Computer simulations of fluids need something to hold the temperature steady. One method lets neighbouring particles rub and kick each other in equal and opposite pairs, so any push given to the fluid stays in the fluid. Another, named after Langevin, also slows each particle against an invisible background at rest, and kicks it at random. How long does a push survive that background? The answer can be worked out from two distances on the dotted line below. The curves come from the equation for smooth flow, with the same water-like viscosity in both panels. A flat plate starts sliding in its own plane at time zero and drags the fluid along.

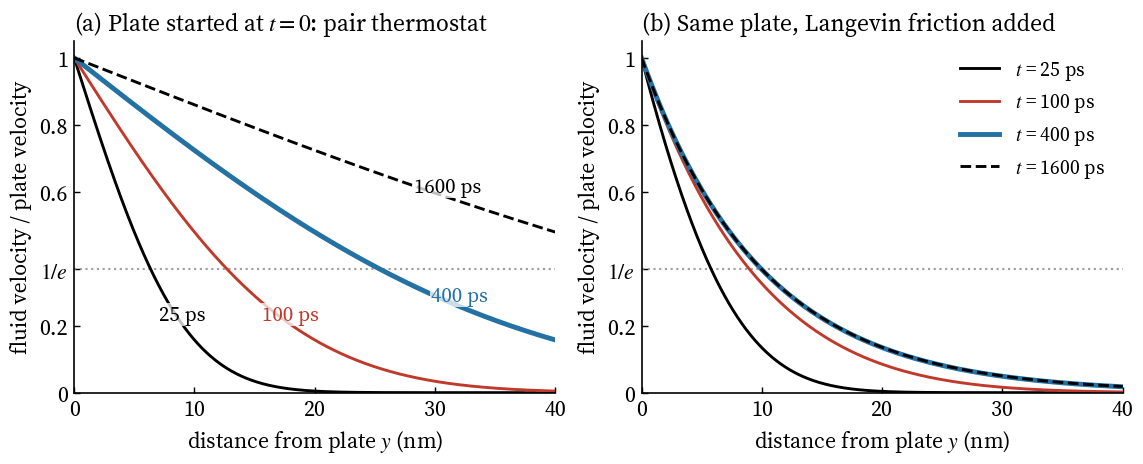

Start in panel (a), where nothing is lost. Follow the dotted line, which marks $1/e$ of the plate's speed, from the red curve to the blue one. The time is four times longer, and the distance from the plate doubles. That is how motion spreads when it is handed from layer to layer: the distance reached grows as the square root of time. For this plate, the crossing lies at

$$d\approx1.27\sqrt{\nu t},$$

where $t$ is the time since the start and $\nu$, the viscosity divided by the density, sets how fast motion spreads.

In panel (b), the crossing stops moving outward. The blue and dashed curves lie on top of each other, although one is four times older. Each layer now loses to the background exactly what it gains from its neighbours. Call the distance of this final crossing $\ell$, and read it off the axis. If a push left to itself fades to $1/e$ in a time $\tau$, the balance gives

$$\ell=\sqrt{\nu\tau}.$$

The viscosity is the same in both panels, so it drops out when the two distances are compared:

$$\tau\approx1.6\,t\left(\frac{\ell}{d}\right)^2.$$

For the blue curve in panel (a), $t=400$ ps and $d$ is about 25.5 nm. With your value of $\ell$, the lifetime should come out close to 100 ps. The red curve in panel (a) gives a second estimate from its own time and crossing.

Panel (b) also lets you test the result against the clock. After 25 ps, well within one lifetime, the flow is still far from its final shape. After 100 ps it is close, and after four lifetimes the eye can no longer see a difference.

The lifetime reaches beyond this plate. Take the plate away, let the fluid fill a box whose opposite faces are joined, and set all of it drifting together. Neighbouring layers now move alike, so viscosity has nothing to smooth out. With the pair method alone, the drift would last for ever. With the background added, its average falls to $1/e$ in the same time $\tau$, however small or large the box.